# Saturation of accumulated jitter in a phase-locked loop

## Statement

Let $x(t)$ be the timing error of the clock edge whose nominal time is $t$: the actual time of the edge minus its nominal time, positive for a late edge. Angle brackets denote ensemble averages. Two variances describe the clock:

- the absolute variance $\sigma_{\rm abs}^2=\langle x(t)^2\rangle$, which refers each edge to an ideal time grid;
- the accumulated variance $\sigma^2(t)=\langle[x(t_0+t)-x(t_0)]^2\rangle$, which compares two edges of the same clock separated by the nominal time $t\ge 0$.

Suppose that the free-running oscillator has $\sigma^2(t)=ct$, where $c$ is a constant with the dimension of time. Place it in a first-order loop with angular bandwidth $\omega_L>0$. In the stationary state,

$$\sigma_{\rm abs}^2=\frac{c}{2\omega_L},\tag{1}$$

$$\sigma^2(t)=\frac{c}{\omega_L}\left(1-e^{-\omega_L t}\right).\tag{2}$$

The accumulated variance starts with the slope $c$ of the free oscillator and saturates at twice the absolute variance.

The premises are these. The oscillator noise is white, with zero mean. The reference and the phase detector are noiseless. The loop corrects the frequency in proportion to the present timing error, continuously and without delay, and timing errors are small enough for a linear description. Problems 1 to 5 prove and interpret the two formulas under these premises. Problem 6 replaces continuous correction by sampled correction, and Problem 7 applies the results to a processor clock.

## Problem 1. The free ring

A ring consists of $M$ identical inverting stages, $M$ odd. Each stage has mean delay $\tau_d$. Every passage through a stage adds a random delay error of zero mean and variance $s^2$, independent of all other errors. Show that the free ring has accumulated variance $ct$ with

$$c=\frac{s^2}{\tau_d}=\frac{\sigma_1^2}{T_0},\tag{3}$$

where $T_0$ is the mean period and $\sigma_1^2$ is the variance of one period.

### Solution

A transition returns inverted after one trip round the ring, because $M$ is odd. A full period therefore takes two trips, or $2M$ stage passages:

$$T_0=2M\tau_d .$$

Variances of independent errors add, so one period has variance $\sigma_1^2=2Ms^2$. Two edges separated by $N$ periods enclose $2MN$ independent errors. Their separation has variance

$$2MNs^2=N\sigma_1^2 .$$

With $t=NT_0=2MN\tau_d$ this equals $s^2t/\tau_d$, which proves (3).

The number of stages cancels. At fixed $s$ and $\tau_d$, a longer ring has a longer period and a larger period variance, but the same $c$.

For the continuous description, write the free oscillator as $\dot x=\xi(t)$, with

$$\langle\xi(t)\rangle=0,\qquad \langle\xi(t)\xi(t')\rangle=c\,\delta(t-t').\tag{4}$$

For any square-integrable weight $h$, (4) gives

$$\left\langle\left[\int h(t')\,\xi(t')\,dt'\right]^2\right\rangle=c\int h(t')^2\,dt'.\tag{5}$$

The choice $h=1$ on an interval of length $t$ returns the variance $ct$. The continuous model thus reproduces the ring's accumulated variance at every whole number of periods.

## Problem 2. The loop equation

A detector turns the timing error into a voltage $K_dx$, with $K_d$ in volts per second of error. This voltage raises the oscillator frequency by $K_vK_dx$, with $K_v$ in hertz per volt. The nominal frequency is $f_0=1/T_0$. Show that, to first order in the frequency correction,

$$\dot x=-\omega_Lx+\xi(t),\qquad \omega_L=\frac{K_dK_v}{f_0},\tag{6}$$

and that $\omega_L$ is the angular frequency at which the loop passes half the power of a reference modulation.

### Solution

The relative frequency change is $y=K_vK_dx/f_0=\omega_Lx$. To first order it changes the period from $T_0$ to $T_0(1-y)$. The timing error therefore changes by $-yT_0$ in each period, which is a rate $-y=-\omega_Lx$. Adding the oscillator noise gives (6). The sign is that of a restoring action: a late edge has $x>0$, the frequency rises, and later edges move forward.

A frequency divider between oscillator and detector passes selected edges. A noiseless divider leaves their timing errors unchanged, so no division ratio appears in $\omega_L$ when $K_d$ refers to time.

To find the bandwidth, let the reference edges have a timing displacement $x_r(t)$ and omit the noise. The detector now responds to $x-x_r$, so that $\dot x=-\omega_L(x-x_r)$. For $x_r\propto e^{i\omega t}$,

$$\frac{x}{x_r}=\frac{\omega_L}{\omega_L+i\omega},\qquad
\left|\frac{x}{x_r}\right|^2=\frac{\omega_L^2}{\omega_L^2+\omega^2}.$$

The squared magnitude is $1/2$ at $\omega=\omega_L$. A bandwidth $f_L$ quoted in hertz under this half-power convention corresponds to $\omega_L=2\pi f_L$.

## Problem 3. Absolute variance

The loop is closed at $t=0$, when the timing error has zero mean and variance $v_0$ and is uncorrelated with later noise. Show that the variance $v(t)=\langle x(t)^2\rangle$ is

$$v(t)=v_0e^{-2\omega_Lt}+\frac{c}{2\omega_L}\left(1-e^{-2\omega_Lt}\right),\tag{7}$$

and deduce (1).

### Solution

Multiply (6) by $e^{\omega_Lt}$. The left side and the restoring term combine into a total derivative:

$$\frac{d}{dt}\left(e^{\omega_Lt}x\right)=e^{\omega_Lt}\xi(t).$$

Integration from $0$ to $t$ gives

$$x(t)=x(0)e^{-\omega_Lt}+\int_0^te^{-\omega_L(t-t')}\xi(t')\,dt'.\tag{8}$$

The initial error is uncorrelated with the later noise, so the cross term vanishes on squaring and averaging. Equation (5) supplies the variance of the integral:

$$c\int_0^te^{-2\omega_L(t-t')}dt'=\frac{c}{2\omega_L}\left(1-e^{-2\omega_Lt}\right).$$

Adding $v_0e^{-2\omega_Lt}$ proves (7). As $t\to\infty$ the initial variance is forgotten and $v\to c/(2\omega_L)$, which is (1).

The same value follows from a balance. Differentiating (7) gives $\dot v=c-2\omega_Lv$: noise feeds variance at the rate $c$, and the loop removes it at the rate $2\omega_Lv$. The two rates are equal at $v=c/(2\omega_L)$.

## Problem 4. Variance between two edges

In the stationary state, prove (2). Then compare it with the variance that develops after an edge known to have zero timing error.

### Solution

Start (8) at an arbitrary time $t_0$ in the stationary state and subtract $x(t_0)$:

$$x(t_0+t)-x(t_0)=-\left(1-e^{-\omega_Lt}\right)x(t_0)+\int_0^te^{-\omega_L(t-t')}\xi(t_0+t')\,dt'.$$

The first term is the loop's correction of an error already present at the first edge. The second is the noise that entered between the edges and has survived correction. The two are uncorrelated, so their variances add. Write $E=e^{-\omega_Lt}$ and use (1) for $\langle x(t_0)^2\rangle$:

$$\sigma^2(t)=\frac{c}{2\omega_L}\left[(1-E)^2+(1-E^2)\right].$$

The bracket has the common factor $1-E$:

$$(1-E)\left[(1-E)+(1+E)\right]=2(1-E).$$

Hence $\sigma^2(t)=(c/\omega_L)(1-e^{-\omega_Lt})$, which is (2).

The result can also be read from the correlation function. Multiplying (8), started at $t_0$, by $x(t_0)$ and averaging gives

$$\langle x(t_0+t)x(t_0)\rangle=\frac{c}{2\omega_L}e^{-\omega_Lt}.$$

The accumulated variance is twice the absolute variance minus twice this correlation. At long separation the correlation vanishes, and two uncorrelated errors of equal variance remain. This is the origin of the factor 2 between the plateau and the absolute variance.

If the first edge is instead known to have $x=0$, set $v_0=0$ in (7). The later variance is

$$\frac{c}{2\omega_L}\left(1-e^{-2\omega_Lt}\right).$$

It has the same initial slope $c$ as (2), but half its plateau and twice its exponential rate. The difference lies in the first edge: in (2) its error is random, and its correction contributes to the change between the edges.

## Problem 5. Short and long separations

Show that for $t>0$ the accumulated variance lies below both $ct$ and $c/\omega_L$. Bound the fraction by which the loop reduces the free variance. Find the separation at which (2) lies within a fraction $\delta$ of its plateau, where $0<\delta<1$.

### Solution

Put $u=\omega_Lt$. Then

$$1-e^{-u}=\int_0^ue^{-y}\,dy .$$

The integrand is below 1 for $y>0$, so the integral is less than $u$. It is also less than 1, because $e^{-u}>0$. Multiplication by $c/\omega_L$ gives both bounds.

The fraction of the free variance removed by the loop is

$$\rho=1-\frac{1-e^{-u}}{u}=\frac1u\int_0^u\left(1-e^{-y}\right)dy .$$

Since $1-e^{-y}<y$ for $y>0$,

$$0<\rho<\frac{\omega_Lt}{2}.\tag{9}$$

For one clock period the reduction is thus below $\omega_LT_0/2$. When $\omega_LT_0\ll1$, the loop leaves the period jitter nearly at its free value, whatever it does to the absolute jitter.

The relative distance from the plateau is $e^{-\omega_Lt}$. Setting it equal to $\delta$ gives

$$t_\delta=\frac{\ln(1/\delta)}{\omega_L}.\tag{10}$$

The lines $ct$ and $c/\omega_L$ cross at $t=1/\omega_L$. Within the model, the initial slope of the accumulated variance therefore yields $c$, and the slope divided by the plateau yields $\omega_L$.

## Problem 6. Correction once per reference period

Now let the detector measure the error once per reference period $T_r$. The frequency correction $\omega_Lx_n$ is held until the next measurement, where $x_n$ is the error at measurement $n$. Let $k=\omega_LT_r$ with $0<k<2$. Show that at the measured edges

$$\sigma_{\rm abs}^2=\frac{cT_r}{k(2-k)}=\frac{c}{2\omega_L}\,\frac{1}{1-k/2},\tag{11}$$

and that edges separated by $m$ reference periods have

$$\sigma_m^2=2\sigma_{\rm abs}^2\left[1-(1-k)^m\right].\tag{12}$$

Find the smallest absolute variance that a choice of $k$ can give.

### Solution

During one reference period the held correction changes the error by $-\omega_LT_rx_n=-kx_n$, and the ring adds an independent error $w_n$ of variance $cT_r$. Hence

$$x_{n+1}=(1-k)x_n+w_n .$$

For $0<k<2$ the factor $1-k$ has magnitude below 1, so the influence of the initial state dies out. In the stationary state the variance repeats itself:

$$\sigma_{\rm abs}^2=(1-k)^2\sigma_{\rm abs}^2+cT_r .$$

Because $1-(1-k)^2=k(2-k)$, this gives the first form of (11). Inserting $T_r=k/\omega_L$ gives the second.

After $m$ steps the part of the error inherited from $x_n$ is $(1-k)^mx_n$; all the rest is later noise. The correlation is therefore $(1-k)^m\sigma_{\rm abs}^2$. Subtracting twice this from $2\sigma_{\rm abs}^2$ gives (12).

For $T_r\to0$ at fixed $\omega_L$ and $t=mT_r$, one has $k\to0$ and

$$(1-k)^m=\left[(1-k)^{1/k}\right]^{\omega_Lt}\to e^{-\omega_Lt}.$$

Equations (11) and (12) then become (1) and (2).

The denominator $k(2-k)=1-(1-k)^2$ is largest at $k=1$. The smallest absolute variance at the measured edges is therefore

$$\sigma_{\rm abs,min}^2=cT_r.\tag{13}$$

At $k=1$ each correction cancels the measured error by the next measurement, and what remains is the noise of one reference period. Raising $k$ beyond 1 overcorrects and increases the variance again.

For $m=1$, (12) gives $cT_r/(1-k/2)$, which exceeds the free value $cT_r$. Over one reference period, the sampled loop adds the variance of its correction to that of the fresh noise.

## Problem 7. A ring-based processor clock

A processor clock runs at 3 GHz in a loop of half-power bandwidth 5 MHz. The model ring has an assumed 5 stages and an assumed rms delay error of 0.1 ps per stage passage. Find the absolute jitter, the accumulated jitter over 1 to 10000 periods, and the separation at which the accumulated variance is within a fraction 0.01 of its plateau. Then examine sampled correction with an assumed reference frequency of 100 MHz.

### Solution

**Noise constant.** The period is $T_0=$ 333 ps and the stage delay is $\tau_d=T_0/(2M)=$ 33.3 ps. Equation (3) gives

$c=s^2/\tau_d=$ 0.300 fs.

The rms jitter of one free period is $\sigma_1=\sqrt{cT_0}=$ 0.316 ps.

**Continuous loop.** The angular bandwidth is $\omega_L=2\pi f_L$, so the loop time is $1/\omega_L=$ 31.8 ns, or 95.5 clock periods. Equation (1) gives the absolute rms jitter

$\sigma_{\rm abs}=\sqrt{c/(2\omega_L)}=$ 2.19 ps.

The plateau of the accumulated rms jitter is larger by $\sqrt2$: it is 3.09 ps. With $t=NT_0$, the free law and (2) give:

| Periods $N$ | Free ring, rms (ps) | In the loop, rms (ps) |
|---:|---:|---:|
| 1 | 0.316 | 0.315 |
| 10 | 1 | 0.974 |
| 100 | 3.16 | 2.49 |
| 1000 | 10 | 3.09 |
| 10000 | 31.6 | 3.09 |

For one period the loop removes a fraction 0.00522 of the free variance, below the bound $\omega_LT_0/2=$ 0.00524 from (9). A timing budget for paths between adjacent clock edges therefore gains less than one percent in variance from this loop. A budget that refers edges to the ideal grid uses $\sigma_{\rm abs}$, which is finite because of the loop.

The number of periods $N$ between two edges runs from 1 to 10000 in the figure, which shows the accumulated rms jitter of the free ring and of the same ring in the continuous loop, with the clock frequency held at 3 GHz, the loop bandwidth at 5 MHz and $c$ at 0.300 fs. The curves nearly coincide at small $N$ and part around the loop time, $N=1/(\omega_LT_0)=$ 95.5. Beyond it the free ring's jitter keeps growing, while the jitter in the loop levels off above $\sigma_{\rm abs}$ by the factor $\sqrt2$.

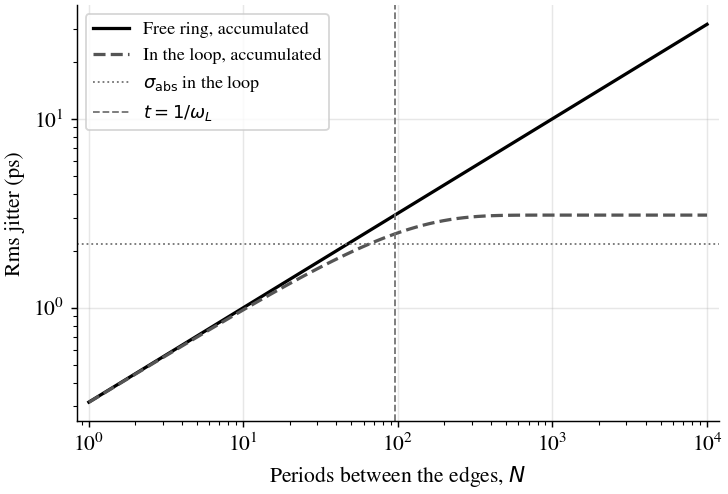

By (10), the accumulated variance is within the fraction 0.01 of its plateau after 147 ns, or 440 periods.

**Sampled loop.** The assumed reference gives $k=\omega_LT_r=$ 0.314. Equation (11) raises the absolute rms jitter at the measured edges from 2.19 ps to 2.38 ps. The lower limit from (13) is 1.73 ps.

Four times the bandwidth would halve the absolute rms jitter in the continuous model. In the sampled model it gives $k=$ 1.26, which lies between 1 and 2, and multiplies the rms jitter by 0.753. The correction has then passed the optimum $k=1$. At fixed ring noise, a lower limit on the absolute jitter requires a shorter reference period, since (13) depends on $c$ and $T_r$ alone.

These values belong to the model ring with its assumed delay errors. At fixed bandwidth, stage delay and reference period, every rms jitter above is proportional to $s$.